Question: How do the chiral anomaly and the chiral magnetic current follow from Berry curvature?

I am studying an electron–positron plasma so hot that the electron mass can be dropped. For a Weyl node of chirality χ, the claim is that a Berry curvature of size 1/(2k²) multiplies the phase-space measure by 1 + (e/ħ)B·Ω, and that kinetic theory then gives

dn/dt = χe²E·B/(4π²ħ²) and j = χe²μB/(4π²ħ²).

Liouville's theorem says that the flow in phase space conserves particles, so how can it yield a source term? Where do the positrons enter, and why does the temperature appear in neither formula? I would like to see the derivation with all its signs, and one numerical example.

Answer

The flow in phase space has no source except at k = 0, where the Berry curvature has a monopole. The flux of that monopole fixes both coefficients. The temperature drops out when electrons and positrons are combined, with n the number density of electrons minus that of positrons.

1. Premises and conventions

Units are SI, the electron charge is −e with e > 0, and the temperature T is measured in energy units. The wave vector k has length |k| and direction k̂, σ is the vector of Pauli matrices, and a dot over a symbol is a time derivative.

(a) The electron mass is set to zero. The Dirac equation then splits into two Weyl equations, right-handed (R, χ = +1) and left-handed (L, χ = −1), with Hamiltonians

H = χc σ·(p + eA) − eV.   (1)

(b) The fields are prescribed, uniform and static, with E = −∇V and A = ½ B × r. The plasma is uniform.

(c) Collisions conserve the net density n_χ of each Weyl field. They hold the occupations of its electrons and positrons at the Fermi–Dirac values

f(ε) = 1/[exp((ε − μ_χ)/T) + 1],
f̄(ε) = 1/[exp((ε + μ_χ)/T) + 1],   (2)

where the energy ε and the chemical potential μ_χ are measured from the node. Departures from (2), and the Ohmic current they carry, are left out.

(d) The magnetic field is weak: with the magnetic length ℓ = √(ħ/(e|B|)), there is a wave number k_c such that 1/ℓ ≪ k_c ≪ T/(ħc). States outside a core of radius about k_c are described by wave packets confined to one band, with a Lagrangian kept to first order in the fields. The particles inside the core, and collisions with them, are dropped, and the limit ħck_c/T → 0 is taken at the end.

Positrons need no separate calculation. If ψ solves the Weyl equation with Hamiltonian (1), complex conjugation and the identity σ_y σ* = −σ σ_y show that σ_y ψ* solves it with e → −e and χ → −χ. Each positron formula follows from the electron formula by this replacement, together with f → f̄.

2. The Berry curvature

Without fields, the positive-energy state has energy ħc|k| and a spinor u obeying σ·k̂ u = χu. With polar angles θ and φ of k, the normalised solutions are

u_R = (cos(θ/2), exp(iφ) sin(θ/2)),
u_L = (sin(θ/2), −exp(iφ) cos(θ/2)).

Define the Berry connection as a = i u†∇_k u and the curvature as Ω = ∇_k × a. The radial and θ components of a vanish, and differentiating with respect to φ gives

a_φ = −(1 − χ cos θ)/(2|k| sin θ).   (3)

Since |k|a_φ does not depend on |k|, the curl is radial, with component ∂(a_φ sin θ)/∂θ divided by |k| sin θ. Hence

Ω = −χ k̂/(2|k|²),   ∮ Ω·dS = −2πχ.   (4)

The flux is the same through every closed surface around the node, with dS pointing away from the node. Changing the phase of u adds a gradient to a and leaves Ω unchanged.

3. The Lagrangian of a wave packet

Take a normalised packet centred at position x,

ψ(r) = exp[−(ie/ħ)A(x)·(r − x)] ∫ d³q w(q,t) u(q) exp(iq·r),

where |w|² is sharply peaked at q = k and w has phase γ. Under the integral, r acts as i∇_q, so the centre is x = a − ∇γ, evaluated at k.

The time-dependent variational principle uses the Lagrangian L = ⟨iħ∂/∂t − H⟩. Because ⟨r − x⟩ = 0, its first part is

⟨iħ∂/∂t⟩ = −eA(x)·ẋ − ħ ∂γ/∂t.

Along the path of the peak, ∂γ/∂t = dγ/dt − k̇·(a − x). Up to total time derivatives, −ħ ∂γ/∂t therefore equals ħk·ẋ + ħa·k̇.

In ⟨H⟩, the phase factor in front of the packet turns p + eA(r) into p + (e/2) B × ρ, where ρ = r − x. The term linear in B is (χec/2) B·⟨ρ × σ⟩. To evaluate it, use the projector P = uu† = (1 + χσ·k̂)/2. Differentiating u = Pu gives (i∇_k − a)u = i(∇_k P)u. The derivative of the envelope |w| contributes an imaginary term, which drops out of the real expectation value. With ê_i the Cartesian unit vectors, the product rule of the Pauli matrices and u†σu = χk̂ give

⟨ρ_i σ⟩ = Re[i u†σ (∂P/∂k_i) u] = −(ê_i × k̂)/(2|k|).

Crossing ê_i into this and summing over i yields ⟨ρ × σ⟩ = k̂/|k|. The energy of the packet, apart from −eV, is thus

ε(k) = ħc|k| + χec B·k̂/(2|k|),   (5)

and the Lagrangian is

L = ħk·ẋ + ħa·k̇ − eA·ẋ + eV − ε(k).   (6)

4. Equations of motion

Write v = (1/ħ)∇_k ε. Varying x and k in (6) gives, respectively,

ħk̇ = −eE − e ẋ × B,
ẋ = v − k̇ × Ω.   (7)

Insert the first equation into the second and expand (ẋ × B) × Ω = B(ẋ·Ω) − ẋ(B·Ω). The second equation also shows that ẋ·Ω = v·Ω. Collecting the terms in ẋ,

D ẋ = v + (e/ħ) E × Ω + (e/ħ)(v·Ω) B,   (8)

where D = 1 + (e/ħ) B·Ω.

Now insert the second equation into the first, expand (k̇ × Ω) × B = Ω(k̇·B) − k̇(Ω·B), and use k̇·B = −(e/ħ) E·B. This gives

D k̇ = −(e/ħ)(E + v × B) − (e/ħ)²(E·B) Ω.   (9)

5. The measure and Liouville's theorem

The variables x and k are not canonical, so the density of states has to be derived. Let M(Y) be the antisymmetric 3 × 3 matrix that maps a vector s to s × Y. The coefficients of (ẋ, k̇) in (7) form the antisymmetric 6 × 6 symplectic matrix ω, with block rows

( −(e/ħ)M(B), −1 ) and ( 1, M(Ω) ).

Its determinant equals that of the 3 × 3 matrix 1 − (e/ħ)M(B)M(Ω), which maps s to Ds − (e/ħ)Ω(B·s). That matrix multiplies the plane perpendicular to B by D, and its trace is 2D + 1, so its eigenvalues are D, D and 1. Therefore det ω = D².

By Darboux's theorem, canonical coordinates exist locally wherever det ω ≠ 0. In them each state occupies a volume (2πħ)³, and the Jacobian from (x, k) to them is ħ³√(det ω). For D > 0 the number of states is then D d³x d³k/(2π)³. The electron density and electric current density are

n_e = ∫ D f d³k/(2π)³,
j_e = −e ∫ D ẋ f d³k/(2π)³.   (10)

The magnetic moments of the packets add a current equal to the curl of the magnetisation, which is zero in a uniform plasma.

Liouville's theorem is the statement that the flow conserves this measure. By premise (b), D does not depend on time and Dẋ does not depend on x. In (9), E is constant and ∇_k·(v × B) = B·(∇_k × v) = 0, because v is a gradient. The term in Ω remains, and (4) gives ∇_k·Ω = −2πχ δ³(k). Continued formally to the node, the result is

∂D/∂t + ∇_x·(Dẋ) + ∇_k·(Dk̇) = 2πχ (e/ħ)² (E·B) δ³(k).   (11)

So the theorem holds throughout the region where the packets are defined, but that region has an inner boundary through which states enter or leave.

Choose this boundary to be the constant-energy surface S on which ε = ε_c = ħck_c. With ϑ the angle between k and B, the outer root of (5) is

|k| = ½ [k_c + √(k_c² − 2χ cos ϑ/ℓ²)].

For k_cℓ ≫ 1 this is a closed, nearly spherical surface around the node. On and outside it, |D − 1| ≤ 1/(2|k|²ℓ²) ≪ 1, so D is positive, as required. The integrals (10) run over the outside of S. Since ε and D contain e and χ through the product eχ, the same surface serves for the positrons.

6. The anomaly

The Boltzmann equation, with collision term C, is

∂f/∂t + ẋ·∇_x f + k̇·∇_k f = C.

Multiply it by D and use (11), whose right side vanishes outside S:

∂(Df)/∂t + ∇_x·(Dẋ f) + ∇_k·(Dk̇ f) = DC.

Integrate over the outside of S. The x-divergence is zero by uniformity, and f decays exponentially at large |k|. Gauss's theorem leaves the flux through S, on which f has the constant value f(ε_c):

dn_e/dt = f(ε_c) ∮ Dk̇·dS/(2π)³ + collisions.

Of the three terms in (9), the constant vector E has zero flux through a closed surface. The vector v × B is tangent to S, because v is normal to a surface of constant energy. The last term has flux 2πχ(e/ħ)² E·B by (4). With the abbreviation κ = e²/(4π²ħ²),

dn_e/dt = χκ (E·B) f(ε_c) + collisions.

The replacement e → −e, χ → −χ gives for the positron density

dn_p/dt = −χκ (E·B) f̄(ε_c) + collisions.

The collision terms cancel in n_χ = n_e − n_p by premise (c). The two occupations add, and putting them over a common denominator gives

f(ε_c) + f̄(ε_c) = 1 − sinh(ε_c/T)/[cosh(ε_c/T) + cosh(μ_χ/T)].

This tends to 1 as ε_c/T → 0, whatever the value of μ_χ. Hence

dn_χ/dt = χe² E·B/(4π²ħ²).   (12)

For χE·B > 0, electrons emerge from the node and positrons disappear into it. The ratio μ_χ/T decides how the rate is shared between the two processes, and the sum is independent of it.

7. The chiral magnetic current

Set E = 0 and insert (8) into (10). Divide k-space into shells of constant energy. A shell has thickness dε/(ħ|v|) and its normal lies along v, so v d³k = dS dε/ħ, with dS the vector element of area. Then

j_e = −[e/((2π)³ħ)] ∫ dε f(ε) [ ∮ dS + (e/ħ) B ∮ Ω·dS ].

The vector area ∮ dS of a closed surface vanishes. The ordinary group velocity therefore carries no net current, even with the magnetic energy shift in (5) included. The second integral is −2πχ on every shell, so

j_e = χκB ∫ f dε,   j_p = −χκB ∫ f̄ dε,

where the positron current j_p follows by the same replacement as before, and both integrals run from ε_c to ∞. Their difference is

∫ (f − f̄) dε = T ln[1 + exp((μ_χ − ε_c)/T)] − T ln[1 + exp(−(μ_χ + ε_c)/T)].

As ε_c/T → 0, the ratio of the two arguments of the logarithms becomes exp(μ_χ/T), and the integral becomes μ_χ. The current of one Weyl field is

j_χ = χe² μ_χ B/(4π²ħ²).   (13)

The electron and positron parts each depend on T, and their sum does not.

The current of one Weyl field along B, in units of χκμ_χ|B|, is plotted with its electron and positron parts against T/μ_χ, for fixed μ_χ > 0 and ε_c/T → 0. For T ≪ μ_χ the electrons carry all of it. As T rises, positrons appear and carry an opposite current, while the electron part grows by exactly the same amount, so the sum stays at the value (13).

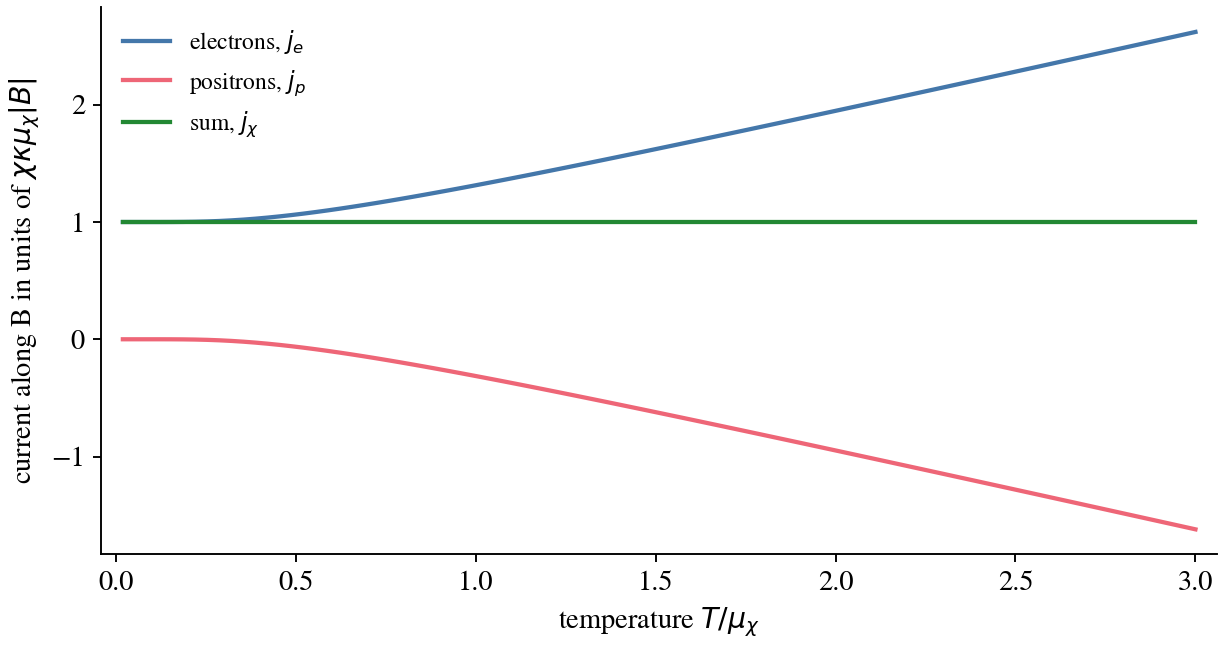

8. A check that includes the core

The Landau levels of (1) give both coefficients without wave packets and without a cut at k_c. Take B along +z. For V = 0, with Π = p + eA,

H² = c²(Π_x² + Π_y² + ħ²k_z² + eħ|B|σ_z).

The transverse part Π_x² + Π_y² is an oscillator with eigenvalues eħ|B| times an odd positive integer. The eigenvalues of H² are therefore ħ²c²k_z² + 2Neħc²|B|, with N = 0, 1, 2, …, and each branch has e|B|/(2πħ) states per unit transverse area for each k_z.

For N ≥ 1 there is a positive and a negative branch, both even in k_z. For N = 0 the spin is σ_z = −1 and the transverse part of H vanishes, which leaves a single branch with energy −χħck_z and velocity −χc along z.

An electric field along z shifts k_z at the rate −eE_z/ħ. For N ≥ 1, each branch is either filled at both ends or empty at both ends, so the shift adds no net particles. The N = 0 branch is filled at one end and empty at the other, and its energies rise at the rate χecE_z. With 1/(2πħc) states per unit length and unit energy,

dn_χ/dt = [e|B|/(2πħ)] χecE_z/(2πħc) = χκ E·B,

which is (12).

In equilibrium the branches with N ≥ 1 carry no current, since their velocity is odd in k_z and their occupation is even. The N = 0 branch holds the net density [e|B|/(2πħ)] μ_χ/(2πħc), by the integral of section 7 taken from zero energy. Multiplying by the charge −e and the velocity −χc gives χκμ_χ|B|, which is (13).

9. Both chiralities together

Define n₅ = n_R − n_L and μ₅ = (μ_R − μ_L)/2. The rates (12) cancel in n_R + n_L, so electric charge is conserved. The difference of the rates and the sum of the currents are

dn₅/dt = e² E·B/(2π²ħ²),
j = e² μ₅ B/(2π²ħ²).   (14)

The current vanishes when the two chemical potentials are equal. The two formulas also satisfy j·E = μ₅ dn₅/dt: the power that an electric field delivers to this current equals the chemical work needed to build up the imbalance.

To relate n₅ to μ₅, expand (10) in B. The linear terms are odd in k̂ and integrate to zero, so through first order

n_χ = [1/(2π²ħ³c³)] ∫ ε² (f − f̄) dε,

with ε running from 0 to ∞. Integrate by parts and substitute ε → −ε in the positron term. The integral becomes one third of the integral of ε³(−∂f/∂ε) over the whole real line. The weight −∂f/∂ε is normalised and symmetric about μ_χ, with variance π²T²/3 (the Sommerfeld integral). Thus

n_χ = (μ_χ³ + π²T²μ_χ)/(6π²ħ³c³).

In a neutral plasma n_R = −n_L, so μ_R = −μ_L = μ₅ and

n₅ = [T²μ₅/(3ħ³c³)] [1 + μ₅²/(π²T²)].   (15)

10. Numerical illustration

Take a neutral model plasma obeying premises (a) to (d), held at T = 50 MeV in a magnetic field of 10¹⁰ T, with n₅ = 0 initially. An electric field of 10¹⁶ V/m acts parallel to B for a time t = 10⁻¹⁶ s and is then removed.

The electron rest energy, dropped in premise (a), is 0.010 times T. The magnetic energy scale is ħc/ℓ = 0.769 MeV, or 0.015 times T. At the thermal wave number |k| = T/(ħc), the factor D differs from 1 by at most 1.2 × 10⁻⁴.

While the electric field acts, (14) gives

dn₅/dt = 1.17 × 10⁵⁵ m⁻³ s⁻¹,

so the final imbalance is n₅ = 1.17 × 10³⁹ m⁻³. The linear term of (15) gives

μ₅ = 3ħ³c³n₅/T² = 10.8 keV,

and the cubic term, of relative size μ₅²/(π²T²) = 4.7 × 10⁻⁹, does not affect the figures shown.

After the electric field is removed, E·B = 0 and the massless model conserves n₅. By (14) the plasma then carries a current density

|j| = e²μ₅|B|/(2π²ħ²) = 2.02 × 10²⁴ A/m²,

directed along B, with the right-handed and left-handed fields each supplying one half.